\section*{Sign discrimination of bubbles by interferometric forward scattering}

\textbf{Student.} A counter that registers scattered intensity counts a bubble as a particle. Why should adding a reference wave to the same light tell the two apart?

\textbf{Lecturer.} A field has a sign, and its square has none. For a small lossless sphere of diameter $d$ and refractive index $n_p$ in a liquid of index $n_m$, the signed quantity will turn out to be
\begin{equation}
d^3K,\qquad K=\frac{m^2-1}{m^2+2},\qquad m=\frac{n_p}{n_m}.
\label{eq:K}
\end{equation}
Since $m^2+2>0$, the sign of $K$ is the sign of $n_p-n_m$. The method therefore sorts spheres into those above and those below the index of the liquid. It separates a bubble from a particle if the two lie on different sides.

\textbf{Student.} Then I want the premises before the result.

\textbf{Lecturer.} There are five.
\begin{itemize}
\item Liquid and sphere are homogeneous, isotropic, nonmagnetic and lossless, so $n_m$ and $n_p$ are real and positive.
\item With the vacuum wavelength $\lambda$, the wavenumber in the liquid is $k=2\pi n_m/\lambda$. The radius $a=d/2$ satisfies $ka\ll1$ and $mka\ll1$, and I keep the leading order in $ka$.
\item Fields are real parts of complex amplitudes times $e^{-i\omega t}$, in SI units. Intensity means $|E|^2$, with the common constant factor dropped.
\item The incident beam is a linearly polarized paraxial Gaussian beam along $+z$ with its waist at $z=0$, Rayleigh length $z_R$ and amplitude $E_0>0$ at the waist. One sphere sits on the axis at $z_0$. A small detector sits on the axis at $z\gg z_R,|z_0|$, and the liquid extends to it.
\item A coherent reference wave of the same polarization can be added at the detector.
\end{itemize}

\subsection*{The induced dipole}

\textbf{Student.} Why may you treat a sphere in a light wave as an electrostatic problem?

\textbf{Lecturer.} The phase of the wave changes little across the sphere, because $ka$ and $mka$ are small. To leading order the sphere sees a uniform field $E_i$, and the potential obeys Laplace's equation. Let $\theta$ be the angle from the field direction, $r$ the distance from the centre, and $\varepsilon_m=\varepsilon_0n_m^2$. The solutions that are finite at the centre and approach the uniform field far away are
\begin{equation}
\Phi_{\rm in}=-E_{\rm in}\,r\cos\theta,\qquad
\Phi_{\rm out}=-E_i\,r\cos\theta+\frac{p\cos\theta}{4\pi\varepsilon_m r^2}.
\end{equation}
Write $q=p/(4\pi\varepsilon_m a^3)$. Continuity of the potential and of the normal displacement at $r=a$ gives
\begin{equation}
E_{\rm in}=E_i-q,\qquad m^2E_{\rm in}=E_i+2q,
\end{equation}
because the ratio of the permittivities is $m^2$. Eliminating $E_{\rm in}$ yields $m^2E_i-m^2q=E_i+2q$, so $q=KE_i$ and
\begin{equation}
p=4\pi\varepsilon_m a^3K E_i=\frac{\pi}{2}\,\varepsilon_m d^3K E_i .
\label{eq:p}
\end{equation}

\textbf{Student.} A negative dipole for a bubble? Its gas is not polarized backwards.

\textbf{Lecturer.} This $p$ is the dipole that the sphere adds to the liquid it replaces. Its density is $(\varepsilon_p-\varepsilon_m)E_{\rm in}$, with $\varepsilon_p=m^2\varepsilon_m$ and $E_{\rm in}=3E_i/(m^2+2)$. Multiplying by the volume $\pi d^3/6$ returns (\ref{eq:p}). A sphere less polarizable than the liquid is a deficit, and the deficit carries the minus sign.

\subsection*{The forward field}

\textbf{Student.} And how does this sign reach the detector?

\textbf{Lecturer.} Outside an oscillating point dipole in the liquid, Maxwell's equations give
\begin{equation}
\mathbf E_s=\frac{1}{4\pi\varepsilon_m}\nabla\times\nabla\times\left(\mathbf p\,\frac{e^{ikr}}{r}\right).
\end{equation}
On the forward axis, which is perpendicular to $\mathbf p$, the component along $\mathbf p$ is
\begin{equation}
E_s=\frac{p}{4\pi\varepsilon_m}\left(k^2+\frac{ik}{r}-\frac{1}{r^2}\right)\frac{e^{ikr}}{r}
\;\longrightarrow\;\frac{k^2p}{4\pi\varepsilon_m}\,\frac{e^{ikr}}{r}
\qquad(kr\gg1).
\label{eq:far}
\end{equation}
Now I need the field that drives the dipole. The paraxial Gaussian beam is
\begin{equation}
E(x,y,z)=\frac{E_0e^{ikz}}{1+iz/z_R}\exp\left[\frac{ik(x^2+y^2)}{2(z-iz_R)}\right].
\label{eq:gauss}
\end{equation}
Its envelope, the factor that multiplies $e^{ikz}$, satisfies $(\partial_x^2+\partial_y^2+2ik\,\partial_z)\psi=0$. With $u=z_0/z_R$, the field at the sphere is $E_i=E_0e^{ikz_0}/(1+iu)$. Insert this and (\ref{eq:p}) into (\ref{eq:far}) with $r=z-z_0$. The phases combine to $e^{ikz}$, and $1/(z-z_0)$ becomes $1/z$ for the distant detector:
\begin{equation}
E_s=\frac{A\,e^{ikz}}{1+iu},\qquad A=\frac{k^2d^3K}{8z}\,E_0 .
\label{eq:Es}
\end{equation}
The real amplitude $A$ has the sign of $K$.

\subsection*{Interference}

\textbf{Student.} The transmitted beam already hits the detector. Why not let it be the reference?

\textbf{Lecturer.} Let us keep the phase general and then test that choice. Let $B=|B|e^{i(kz+\beta)}$ be the whole field at the detector without the sphere: transmitted beam plus added reference. The intensity with the sphere is
\begin{equation}
I=|B+E_s|^2=|B|^2+S+|E_s|^2,\qquad S=2\,{\rm Re}(B^*E_s).
\end{equation}
From (\ref{eq:Es}), and from $1/(1+iu)=(1-iu)/(1+u^2)$,
\begin{equation}
S=2|B|A\,{\rm Re}\,\frac{e^{-i\beta}}{1+iu}
=2|B|A\,\frac{\cos\beta-u\sin\beta}{1+u^2}.
\label{eq:S}
\end{equation}
For the transmitted beam alone, (\ref{eq:gauss}) on the axis at $z\gg z_R$ gives
\begin{equation}
E_t=-i\,\frac{z_R}{z}\,E_0e^{ikz},
\label{eq:Et}
\end{equation}
so $\beta=-\pi/2$ and $S=2|B|A\,u/(1+u^2)$. This vanishes for a sphere at the waist and reverses when the sphere passes from one side of the waist to the other. Your choice mixes the sign of $K$ with the sign of the position.

\textbf{Student.} So the reference phase must be fixed. Fixed at what?

\textbf{Lecturer.} If $\sin\beta\neq0$, the factor $\cos\beta-u\sin\beta$ changes sign at $u=\cot\beta$. To keep one sign for every axial position we need $\sin\beta=0$. Adjust the added reference until the total background has $\beta=0$. Then
\begin{equation}
S=\frac{2|B|A}{1+u^2}=\frac{|B|E_0k^2}{4z(1+u^2)}\;d^3\,\frac{m^2-1}{m^2+2}.
\label{eq:result}
\end{equation}
At fixed beam, background, liquid and position, $S$ is proportional to $d^3K$. It is positive for $n_p>n_m$ and negative for $n_p<n_m$. Setting $\beta=\pi$ reverses both signs, so the phase setting belongs to the statement.

\textbf{Student.} You dropped $|E_s|^2$. It is positive, and it could hide a negative $S$.

\textbf{Lecturer.} It can be removed without any approximation. Take a second reading with background $-B$, that is, with $\beta$ raised by $\pi$ at equal $|B|$ and with the sphere in the same place. Then
\begin{equation}
|B+E_s|^2-|-B+E_s|^2=2S .
\end{equation}
The terms $|B|^2$ and $|E_s|^2$ cancel, and the signed term is doubled. What an intensity counter without a background registers is the discarded term,
\begin{equation}
|E_s|^2=\frac{A^2}{1+u^2}=\frac{k^4E_0^2}{64z^2(1+u^2)}\,d^6K^2,
\label{eq:I}
\end{equation}
which is the same for $K$ and $-K$.

\textbf{Student.} Where did you use that the sphere is lossless?

\textbf{Lecturer.} In taking $K$ real. For $K=K'+iK''$ and $\beta=0$, the factor $K/(1+u^2)$ in (\ref{eq:result}) is replaced by
\begin{equation}
{\rm Re}\,\frac{K'+iK''}{1+iu}=\frac{K'+uK''}{1+u^2}.
\end{equation}
With $K''\neq0$ the sign again depends on the position.

\subsection*{PTFE particles and bubbles in sulfuric acid}

\textbf{Student.} Then take PTFE particles and bubbles in concentrated sulfuric acid. The particles give plus, the bubbles minus, and we are done?

\textbf{Lecturer.} That needs a PTFE index above that of the acid. Let us calculate a model with assumed indices: 1.43 for the acid, 1.35 for PTFE and 1.00 for the gas in the bubble. As a contrast I add a high-index particle with the assumed index 1.60. The results belong to this model. The vacuum wavelength is 532 nm, and the PTFE sphere has a diameter of 20 nm, which gives $ka=0.169$.

\textbf{Student.} With these indices PTFE lies below the acid, like the bubble.

\textbf{Lecturer.} Yes, so both have negative $K$. To see what each measurement can tell, choose the other two diameters so that all three spheres scatter the same intensity. By (\ref{eq:I}) this requires equal $d^3|K|$:
\begin{equation}
d_j=d_{\rm PTFE}\left(\frac{|K_{\rm PTFE}|}{|K_j|}\right)^{1/3}.
\end{equation}
Put the spheres at the waist, $u=0$. Set $\beta=0$, and give the background the magnitude of the transmitted beam, $|B|=E_0z_R/z$ from (\ref{eq:Et}). At $z=0$ the amplitude (\ref{eq:gauss}) falls to $1/e$ at the radius $w_0$ with $z_R=kw_0^2/2$. The relative signal is then
\begin{equation}
C=\frac{S}{|B|^2}=\frac{2A}{|B|}=\frac{k^2d^3K}{4z_R}=\frac{k\,d^3K}{2w_0^2}.
\end{equation}
For $w_0=1000$ nm the model gives, with $C$ in parts per million (ppm):

\begin{center}
\begin{tabular}{lcccc}
\hline
Sphere & $n_p$ & $K$ & $d$ (nm) & $C$ (ppm)\\
\hline
PTFE & 1.35 & $-0.0376$ & 20 & $-2.54$\\
Bubble & 1.00 & $-0.205$ & 11.4 & $-2.54$\\
High-index particle & 1.60 & $0.0775$ & 15.7 & $2.54$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So the intensity counter cannot tell any of the three apart, and the interferometer picks out one.

\textbf{Lecturer.} It separates the bubble from the high-index particle by sign. The bubble and the PTFE sphere have the same $d^3K$, so by (\ref{eq:result}) and (\ref{eq:I}) they agree in both signal and intensity. In this model a negative signal means ``index below the acid''; it does not mean ``bubble''.

The curves for PTFE and for the bubble both lie below zero. They show $C$ against the diameter, together with the curve of the high-index particle, for spheres in the acid at the waist with $\beta=0$, $|B|=E_0z_R/z$, $\lambda=532$ nm and $w_0=1000$ nm. The horizontal line marks the negative signal of the table, which the bubble reaches at 11.4 nm and PTFE only at 20 nm, so one reading fits either sphere.

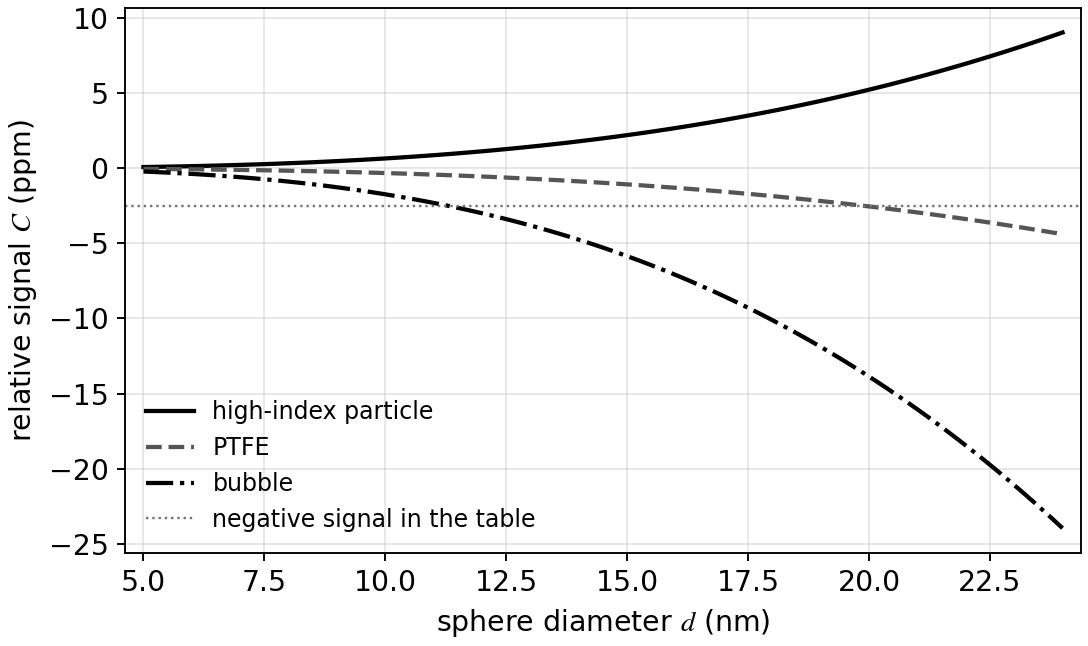

